## The steady-state assumption in photolysis beneath an eroding resist

Consider a resist film whose surface recedes at constant speed $v$ in a helium and hydrogen plasma. Let $z$ be the depth below the instantaneous surface. Vacuum-ultraviolet photons enter normal to the surface with flux $F$, counted just inside it, and attenuate as $F e^{-az}$, without reflection from below. Each photosensitive group is fixed in the material and is lost by photolysis alone, with cross-section $s$. The quantities $a$, $s$, $F$ and $v$ are constants. Let $n(z,t)$ be the fraction of groups unreacted, relative to their uniform density when the plasma is switched on at $t=0$.

### Where the assumption enters

A material layer approaches the surface, so its depth obeys $dz/dt=-v$. Following that layer, first-order photolysis gives

$$
\frac{\partial n}{\partial t}-v\frac{\partial n}{\partial z}=-sF e^{-az}\,n .
$$

The steady-state assumption sets $\partial n/\partial t=0$ at fixed $z$. What remains is $v\,dn/dz=sFe^{-az}n$. With $n\to1$ deep in the material, integration gives

$$
n_{\rm s}(z)=\exp\!\left(-K e^{-az}\right),\qquad K=\frac{sF}{av}.
$$

Setting $n_{\rm s}=1/2$ gives the steady half-conversion depth

$$
z_{\rm s}=\frac1a\ln\frac{K}{\ln 2},\qquad K>\ln2 .
$$

The cure time has disappeared from both results. The assumption therefore replaces the actual exposure of each layer by that of a layer which has been approaching the surface, under illumination, for an unlimited time.

### The correction for a finite cure

Keep the time derivative and define the accumulated exposure $W=-\ln n$. Dividing the transport equation by $-n$ makes it linear in $W$:

$$
\frac{\partial W}{\partial t}-v\frac{\partial W}{\partial z}=sFe^{-az},\qquad W(z,0)=0 .
$$

Write $W=Ke^{-az}+w$. The first term is the steady solution and accounts for the source, so $w$ obeys $\partial w/\partial t=v\,\partial w/\partial z$. Its general solution is $w=f(z+vt)$. The initial condition requires $f(z)=-Ke^{-az}$, and hence

$$
W(z,t)=Ke^{-az}-Ke^{-a(z+vt)}
=Ke^{-az}\left(1-e^{-avt}\right).
$$

The second term is the correction. Since $z+vt$ is the layer's depth at switch-on, this term is constant in time for a given layer. It subtracts the exposure that the steady solution assigns to the layer before $t=0$. In $\ln n$ the first correction is thus also the complete one:

$$
\ln n=\ln n_{\rm s}+Ke^{-az}q,\qquad q=e^{-avt}.
$$

The factor $q$ depends on the eroded thickness $d=vt$ through $q=e^{-ad}$. Approach to the steady profile is therefore governed by the eroded thickness measured in absorption lengths $1/a$.

Setting $W=\ln2$ gives the half-conversion depth at time $t$:

$$
z_{\rm h}(t)=\frac1a\ln\frac{K(1-q)}{\ln2}
=z_{\rm s}+\frac1a\ln(1-q).
$$

It is positive when $K(1-q)>\ln2$. For $K>\ln2$, half conversion first reaches the surface at

$$
t_0=-\frac{1}{av}\ln\!\left(1-\frac{\ln2}{K}\right).
$$

For $0<q<1$ the depth shift has the series

$$
z_{\rm h}-z_{\rm s}=-\frac1a\left(q+\frac{q^2}{2}+\frac{q^3}{3}+\cdots\right).
$$

Its first term, $-q/a$, is the leading correction when $ad\gg1$.

### The form suited to slow erosion

When $ad$ is small, $q$ is close to 1 and the series above converges slowly. The identity

$$
1-e^{-ad}=2e^{-ad/2}\sinh(ad/2)
$$

puts the same depth in the form

$$
z_{\rm h}=\frac1a\ln\frac{sFt}{\ln2}-\frac{vt}{2}
+\frac1a\ln\frac{\sinh(avt/2)}{avt/2}.
$$

The first term is the half-conversion depth for a stationary surface. The second is the leading effect of erosion: relative to the moving surface, the half-conversion plane is shallower by half the eroded thickness. Relative to the original surface, whose distance from the plane is $z_{\rm h}+vt$, the plane is deeper by the same amount at this order.

### Size in a slowly eroding EUV resist

Take a model EUV resist film of initial thickness 50 nm, cured for 60 s. The assumed parameters are an absorption coefficient of 0.04 nm⁻¹, a photolysis cross-section of 5 × 10⁻¹⁸ cm², a photon flux of 10¹⁶ cm⁻² s⁻¹ and an erosion speed of 0.05 nm/s. The numerical results below belong to this model.

The cure removes 3 nm and leaves 47 nm. The steady exposure at the surface is $K=$ 25, while the correction factor is $q=$ 0.887. The finite cure therefore delivers a fraction $1-q=$ 0.113 of the exposure assumed by the steady solution, at every depth.

| Quantity after the cure | Steady formula | Finite cure |
|---|---:|---:|
| Unreacted fraction at the surface | 1.39 × 10⁻¹¹ | 0.0592 |
| Unreacted fraction at the film bottom | 0.0220 | 0.650 |
| Half-conversion depth (nm) | 89.6 | 35.1 |

The correction makes the half-conversion depth shallower by 54.5 nm. The first term of the series in $q$ supplies 22.2 nm of this, less than half of the full shift, so the logarithm must be retained here.

The correction also changes the qualitative prediction. The steady half-conversion depth lies below the bottom of the remaining film, which implies that more than half of the groups have reacted at every depth in the film. The finite-cure depth lies inside the film, so a less converted layer remains beneath it.

The unreacted fraction $n$ is plotted against depth through the remaining film after the 60 s cure, with $a=$ 0.04 nm⁻¹, $K=$ 25 and $q=$ 0.887. The steady curve stays well below one half down to the film bottom, whereas the finite-cure curve crosses one half at 35.1 nm.

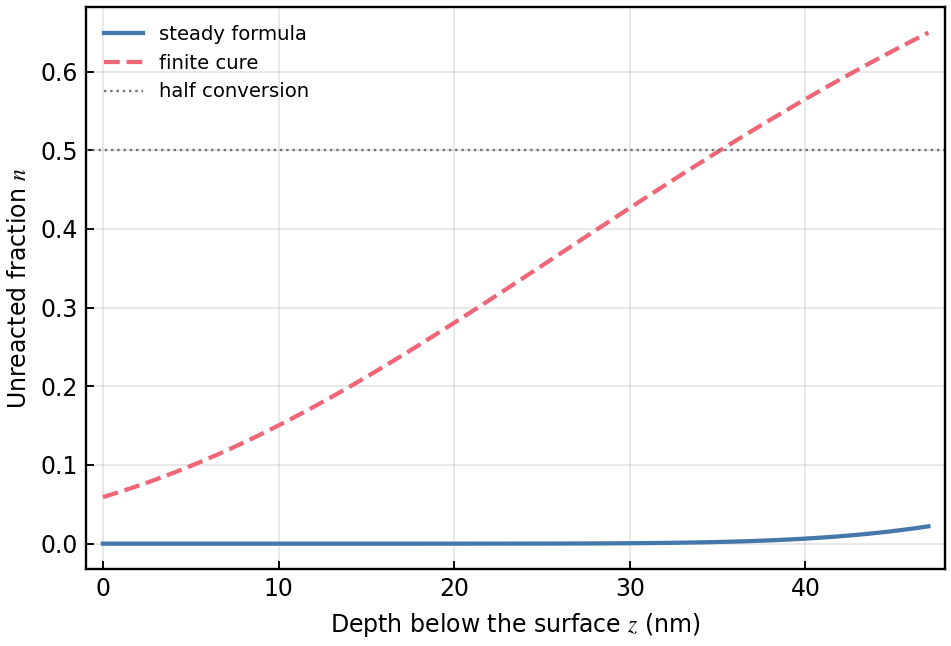

The slow-erosion form shows how this result arises. The stationary-surface term is 36.6 nm, half the eroded thickness subtracts 1.50 nm, and the last term adds 0.015 nm. Half conversion first appears at the surface after 14.1 s.

### How much erosion the steady formula requires

Suppose the steady half-conversion depth is to be correct within a tolerance $\delta$. The condition $-(1/a)\ln(1-e^{-ad})\le\delta$ rearranges to

$$
d\ge d_\delta=-\frac1a\ln\!\left(1-e^{-a\delta}\right).
$$

For $\delta=$ 1 nm, the model requires the removal of 81.0 nm, which would take 1620 s. This thickness exceeds that of the initial film. At the stated tolerance, the film would be consumed before the steady formula became applicable. For this cure, the profile to use is

$$
n(z,t)=\exp\!\left[-\frac{sF}{av}e^{-az}\left(1-e^{-avt}\right)\right],
\qquad 0\le z\le h-vt,
$$

where $h$ is the initial film thickness.